An electron is held against a hard wall by a constant force. Many would say: "In higher states the density piles up near the classical turning point $z_t$, where the electron is slow. Its mean distance from the wall must therefore become a larger fraction of $z_t$."

The first sentence describes the tallest hump correctly. The second does not follow, and the black dots in panel (c) refute it for the ten states drawn.

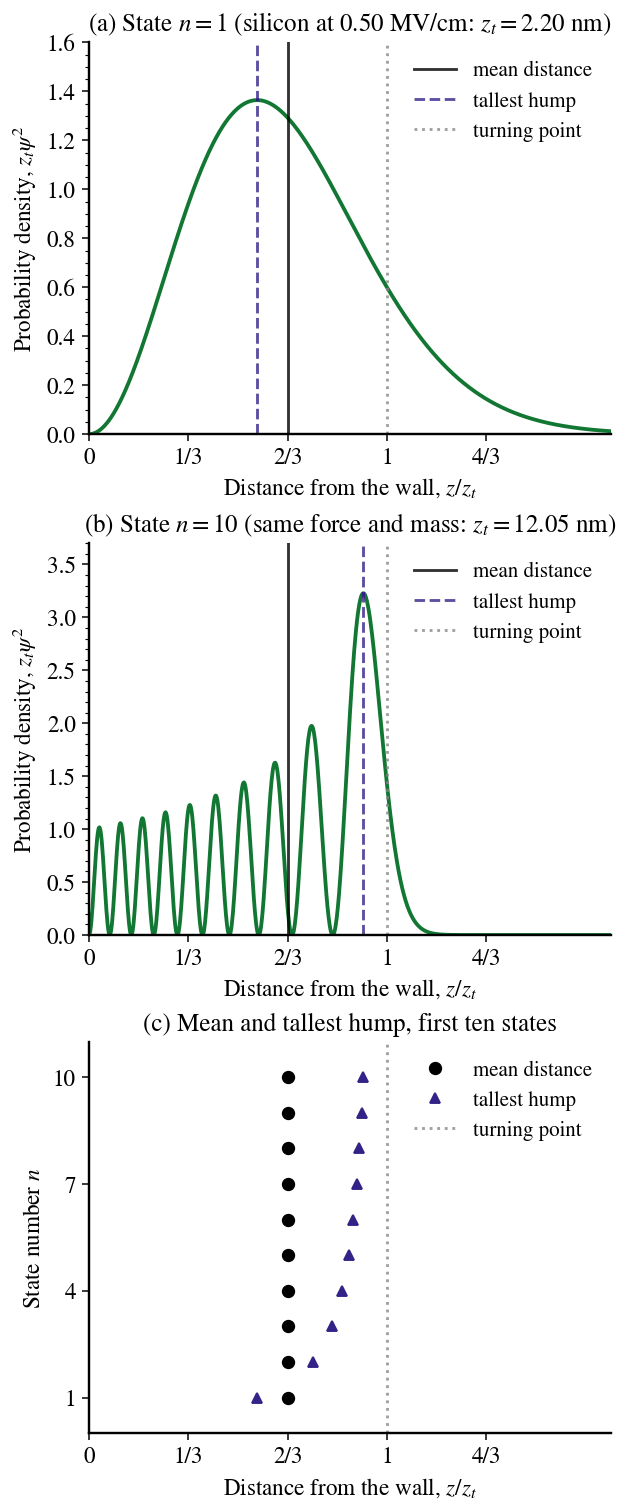

From $n=1$ to $n=10$ the triangles move from about 0.56 to 0.92 of the turning-point distance, crossing the column of dots on the way. The dots stay at 2/3. What the claim misses is how much probability the tallest hump holds, and panels (a) and (b) let you work that out.

Start with the last zero before the tall hump in (b), at about 0.82. Its distance from the turning point is $0.18\times12.05\approx2.2$ nm, which is the whole turning-point distance in (a). This is no coincidence. For a given force and mass, the Schrödinger equation here depends on position only through $z-z_t$, so every state is a piece of the same decaying Airy function. The wall merely cuts it off at one of its zeros. The last hump in (b), tail included, is therefore the ground-state curve of (a), moved outward and reduced in height by normalization.

The reduction gives the hump's share of the probability. Dividing each plotted peak by its own $z_t$ restores densities per nanometre:

$$
\frac{3.23/12.05}{1.36/2.20}\approx0.43 .
$$

The hump looks taller in (b) only because the axes are scaled by $z_t$. Per nanometre it is lower, and it holds 43% of the probability where the single hump in (a) holds all of it.

Now weigh the two parts of (b). As a copy of the ground state, the last hump has its own mean one third of 2.20 nm inside the turning point, at about 0.94 on the scaled axis. For the total mean to be 2/3, the other nine humps, with 57% of the probability, must average

$$
\frac{0.667-0.43\times0.94}{0.57}\approx0.46 .
$$

That is plausible by eye: they fill the range from 0 to 0.82 and grow gently taller outward, so their mean should lie a little beyond the midpoint, 0.41. The last hump has moved outward on the scaled axis, but it has lost weight to the humps behind it.

This bookkeeping shows how the balance is struck in one state; the virial theorem makes it exact in all of them. With the wall at $z=0$, the wall's push contributes nothing to the virial, so a force of size $F$ gives $2\langle T\rangle=F\langle z\rangle$, where $T$ is the kinetic energy. The total energy, counted from the potential at the wall, is then $E=\tfrac32F\langle z\rangle$. Since $z_t=E/F$, the fraction is 2/3 whatever the number of humps.

The triangles' drift also says less than it seems to. In nanometres, the tallest hump stays put relative to the turning point: $0.44\times2.20$ and $0.08\times12.05$ are both just under 1 nm. The triangles close in on the dotted line because the unit of length, $z_t$, grows.

Two limits apply to the refutation itself. It concerns the fraction, not the distance: the mean does move outward, from about 1.5 to 8.0 nm. It also relies on the straight slope, since a wall alone does not fix the fraction. In half a harmonic well it changes from 0.651 in the lowest state to 0.640 in the next. In silicon, the field of the depletion charge weakens with depth, so the constant-force model suits the lowest state near threshold far better than the tenth, which here tests the rule rather than describes a device.